## Question

A superconducting Pb film contains Mn impurities. I want to treat it as an isotropic weak-coupling model superconductor, so the parameters below are the model's and not measured values of lead.

- Transition temperature without impurities: assumed $T_{c0}$ = 7 K.
- Normal density of states per atom and per spin direction: assumed $N_a$ = 0.25 eV⁻¹.
- Exchange energy between an electron and a Mn moment on its site: assumed $j$ = 0.3 eV. The moments are static classical vectors with independent random directions.
- Elastic lifetime from time-even disorder (potential and spin-orbit scattering): $\tau_e$ = 20 fs.
- Fraction of sites occupied by Mn: $x$ = 0.1 %.

1. What is $T_c$ with the time-even disorder alone?
2. What is $T_c$ when the Mn moments are included?
3. At which Mn fraction does $T_c$ reach zero?

Why does time reversal separate the two kinds of disorder?

## Answer

**Results:** (1) 7 K, unchanged; (2) 5.67 K; (3) 0.376 %.

Time-even disorder leaves every electron state with a time-reversed partner at the same energy. The random moments destroy that partnership at a rate that enters the gap equation directly.

### 1. Partners under time reversal

Let $h$ be the one-electron Hamiltonian, measured from the Fermi level, and let $\Theta=i\sigma_yK$, where $K$ is complex conjugation. Then $\Theta^2=-1$. Disorder removes the spatial symmetries, but time-even disorder keeps $\Theta h\Theta^{-1}=h$.

In a corepresentation of dimension $d$, $\Theta$ is represented by a unitary matrix $U$ followed by conjugation, with $UU^*=-1$. Taking determinants gives $|\det U|^2=(-1)^d$, so $d$ is even. Each eigenstate $n$ therefore has an orthogonal partner $\Theta n$ with the same energy $\xi_n$, even with spin-orbit scattering.

### 2. The gap equation

Take a local attraction $-g\,\psi_\uparrow^\dagger\psi_\downarrow^\dagger\psi_\downarrow\psi_\uparrow$ and a uniform real gap $\Delta$. In the basis $(\psi_\uparrow,\psi_\downarrow,\psi_\downarrow^\dagger,-\psi_\uparrow^\dagger)$ the mean-field Hamiltonian matrix is

$$
\mathcal H=\begin{pmatrix}h&\Delta\\ \Delta&-\tilde h\end{pmatrix},\qquad \tilde h=\Theta h\Theta^{-1}.
$$

With volume $\Omega$ and $\varepsilon_l=(2l+1)\pi k_BT$, the $\Delta$-dependent free energy is

$$
F=\frac{\Omega\Delta^2}{g}-\frac{k_BT}{2}\sum_l\mathrm{Tr}\ln(i\varepsilon_l-\mathcal H).
$$

The attraction is kept for $|\varepsilon_l|<\varepsilon_c$. The limit $\varepsilon_c\gg k_BT_{c0},\alpha$ is taken at fixed $T_{c0}$, where $\alpha$ is the pair-breaking energy found below.

**Time-even disorder.** Here $\tilde h=h$, and squaring the matrix gives $\mathcal H^2=h^2+\Delta^2$. The energies are $\pm\sqrt{\xi_n^2+\Delta^2}$, and $\partial F/\partial\Delta=0$ becomes, for $\Delta\neq0$,

$$
\frac{1}{g}=\frac{k_BT}{2\Omega}\sum_l\sum_n\frac{1}{\varepsilon_l^2+\xi_n^2+\Delta^2}.
$$

The wavefunctions have dropped out; the spectrum alone remains. For a constant density of states $N_0$ per spin and volume, $\sum_n\to2N_0\Omega\int d\xi$. With $\lambda=gN_0$,

$$
\frac1\lambda=2\pi k_BT\sum_{0<\varepsilon_l<\varepsilon_c}\frac{1}{\sqrt{\varepsilon_l^2+\Delta^2}}.
$$

This is Anderson's theorem: time-even disorder that leaves $N_0$, $g$, $\varepsilon_c$ and the uniformity of $\Delta$ unchanged also leaves $T_c$ unchanged.

For this film $\hbar/\tau_e$ = 32.9 meV, while $k_BT_{c0}$ = 0.603 meV. The scattering energy is the larger of the two, yet it does not enter the equation. Hence **$T_c$ = 7 K** for part 1.

### 3. What a time-odd term changes

Write $h=h_e+h_o$, with $\Theta h_o\Theta^{-1}=-h_o$. The Mn term is

$$
h_o=J\sum_i\delta(\mathbf r-\mathbf R_i)\,\mathbf S_i\cdot\boldsymbol\sigma .
$$

$\Theta$ acts on the electrons and reverses $\boldsymbol\sigma$, while the $\mathbf S_i$ are fixed vectors. Thus $\tilde h=h_e-h_o$.

For a continuous transition, $T_c$ is where the $\Delta^2$ coefficient of $F$ vanishes:

$$
\frac{\Omega}{g}=\frac{k_BT}{2}\sum_l\mathrm{Tr}\left[(h-i\varepsilon_l)^{-1}(\tilde h+i\varepsilon_l)^{-1}\right].
$$

For $\varepsilon_l>0$, write both inverses as time integrals. The trace becomes

$$
\frac1{\hbar^2}\int_0^\infty\!\!dt\int_0^\infty\!\!ds\;e^{-\varepsilon_l(t+s)/\hbar}\,\mathrm{Tr}\left[e^{i\tilde hs/\hbar}e^{-iht/\hbar}\right].
$$

Let $C(s)$ be the average of $e^{i\tilde hs/\hbar}e^{-ihs/\hbar}$ over states near the Fermi level and over the disorder. If it does not depend on energy, the constant density of states turns the inner trace into $4\pi\hbar N_0\Omega\,\delta(t-s)\,C(s)$.

**Decay of $C$.** Go to the interaction picture of $h_e$. The first-order term averages to zero because the moments have random directions. At second order, the two time-ordered parts together give one full double integral, and the cross term gives another with the same sign:

$$
C(t)=1-\frac{2}{\hbar^2}\int_0^t\!\!dt_1\int_0^t\!\!dt_2\,\langle h_o(t_1)h_o(t_2)\rangle+\dots
$$

Assume weak scattering with a correlation time short compared with the exchange lifetime $\tau_s$. By Fermi's golden rule the double integral divided by $\hbar^2$ is $t/\tau_s$, and successive intervals multiply. Therefore

$$
C(t)=e^{-2t/\tau_s}=e^{-2\alpha t/\hbar},\qquad \alpha=\frac{\hbar}{\tau_s}.
$$

The randomness matters here. A uniform exchange field $b\sigma_z$ that commutes with $h_e$ is also time-odd, but it gives $C(t)=\cos(2bt/\hbar)$, which does not decay.

With the exponential, the trace equals $2\pi N_0\Omega/(\varepsilon_l+\alpha)$. Negative $\varepsilon_l$ give the same with $|\varepsilon_l|$, so

$$
\frac1\lambda=2\pi k_BT_c\sum_{0<\varepsilon_l<\varepsilon_c}\frac1{\varepsilon_l+\alpha}.
$$

### 4. The equation for $T_c$

At $\alpha=0$ the right-hand side, as a function of temperature, tends to

$$
L(T)=\ln\frac{2e^{\gamma}\varepsilon_c}{\pi k_BT},
$$

where $\gamma$ is Euler's constant. Since $1/\lambda=L(T_{c0})$ and $L(T_c)-L(T_{c0})=\ln(T_{c0}/T_c)$, subtraction gives

$$
\ln\frac{T_{c0}}{T_c}=\sum_{l=0}^{\infty}\left[\frac1{l+\frac12}-\frac1{l+\frac12+\rho}\right],\qquad \rho=\frac{\alpha}{2\pi k_BT_c}.
$$

The sum is a difference of digamma functions:

$$
\boxed{\ln\frac{T_{c0}}{T_c}=\psi\!\left(\frac12+\frac{\alpha}{2\pi k_BT_c}\right)-\psi\!\left(\frac12\right)}
$$

**Critical strength.** As $T_c\to0$, $\psi(\frac12+\rho)\to\ln\rho$. The temperature cancels, and $\psi(\frac12)=-\gamma-2\ln2$ leaves

$$
\alpha_c=\frac{\pi k_BT_{c0}}{2e^\gamma}.
$$

To relate this to the zero-temperature gap $\Delta_0$ of the film without moments, turn the sum in section 2 into an integral. It gives $1/\lambda=\ln(2\varepsilon_c/\Delta_0)$. Equating this to $L(T_{c0})$ yields $\Delta_0=\pi e^{-\gamma}k_BT_{c0}$, and hence $\alpha_c=\Delta_0/2$.

### 5. From Mn fraction to $\alpha$

The golden rule needs the local density of states at a Mn site, a Hermitian $2\times2$ spin matrix. For time-even $h_e$ it commutes with $\Theta$, so it has no $\boldsymbol\sigma$ part and is proportional to the unit matrix. Also $(\mathbf S\cdot\boldsymbol\sigma)^2=S^2$.

Replace products of local densities by products of their averages. For $n_i$ impurities per volume,

$$
\frac1{\tau_s}=\frac{2\pi}{\hbar}\,n_iJ^2S^2N_0 .
$$

With atomic volume $v_a$, set $n_i=x/v_a$, $N_a=N_0v_a$ and $j=JS/v_a$. Then

$$
\alpha=2\pi xN_aj^2 .
$$

### 6. Numbers

**Pair-breaking energy:**

α = 2π × 0.1 % × 0.25 eV⁻¹ × (0.3 eV)² = 0.141 meV.

**Critical energy:**

Δ₀ = π e^(−γ) × 0.603 meV = 1.06 meV, so α_c = Δ₀/2 = 0.532 meV.

Since $\alpha<\alpha_c$, the film still has a transition.

**Transition temperature.** Put $t=T_c/T_{c0}$ and $\rho_0=\alpha/(2\pi k_BT_{c0})$ = 0.0373. The equation to solve is

$$
-\ln t=\psi\!\left(\frac12+\frac{\rho_0}{t}\right)-\psi\!\left(\frac12\right).
$$

Its numerical root is $t$ = 0.810, which gives

**$T_c$ = 0.810 × 7 K = 5.67 K.**

As a check, $\rho=\rho_0/t$ = 0.0461. The digamma difference is 0.2109, and $\ln(T_{c0}/T_c)$ is 0.2109.

The first-order expansion, using $\psi'(\frac12)=\pi^2/2$, is $T_c\simeq T_{c0}-\pi\alpha/(4k_B)$. It gives 5.71 K, above the full solution at this Mn fraction.

**Critical Mn fraction:**

$$
x_c=\frac{\alpha_c}{2\pi N_aj^2}
$$

x_c = 0.532 meV / [2π × 0.25 eV⁻¹ × (0.3 eV)²] = **0.376 %**.

Time reversal separates the two kinds of disorder because time-even disorder gives $\tilde h=h$, while the random moments give $\tilde h=h_e-h_o$ and make $C(t)$ decay. The time-even scattering energy $\hbar/\tau_e$ is 61.9 times $\alpha_c$ and leaves $T_c$ at 7 K. An exchange scattering energy $\hbar/\tau_s$ equal to $\alpha_c$ brings $T_c$ to zero.

The Mn fraction $x$ is varied in the figure, which shows $T_c$ from the digamma equation and from its first-order expansion, with $T_{c0}$ = 7 K, $N_a$ = 0.25 eV⁻¹ and $j$ = 0.3 eV held fixed. The two agree at small $x$, but the full solution then bends down and drops steeply towards zero at $x_c$ = 0.376 %, where the expansion would still give 2.15 K.

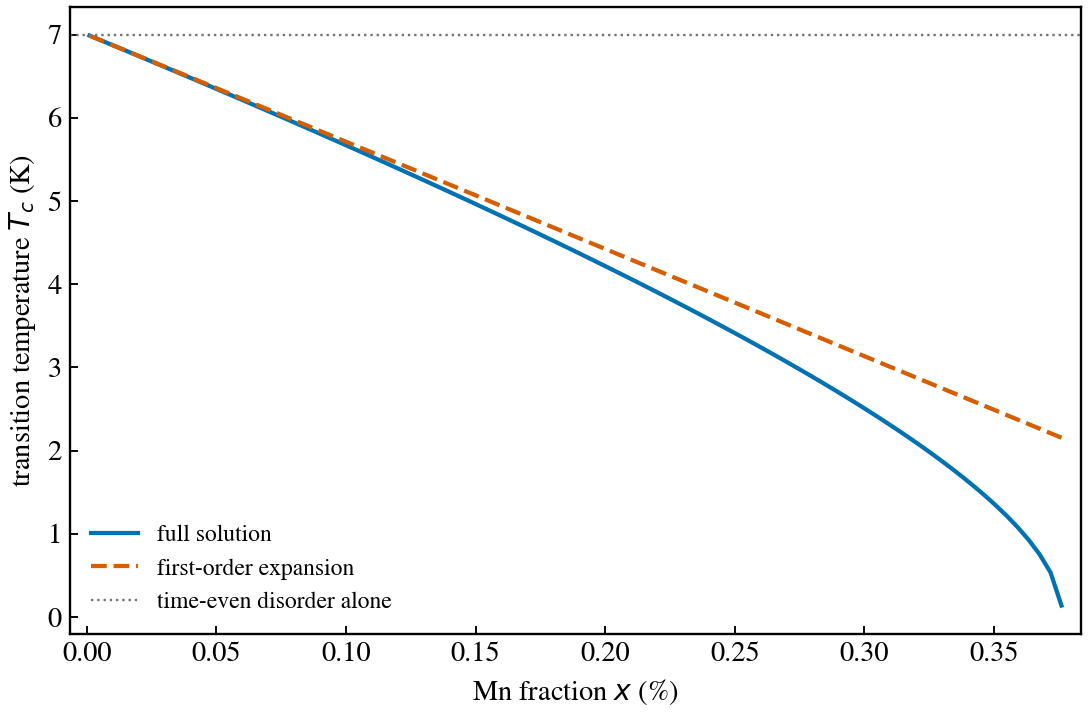

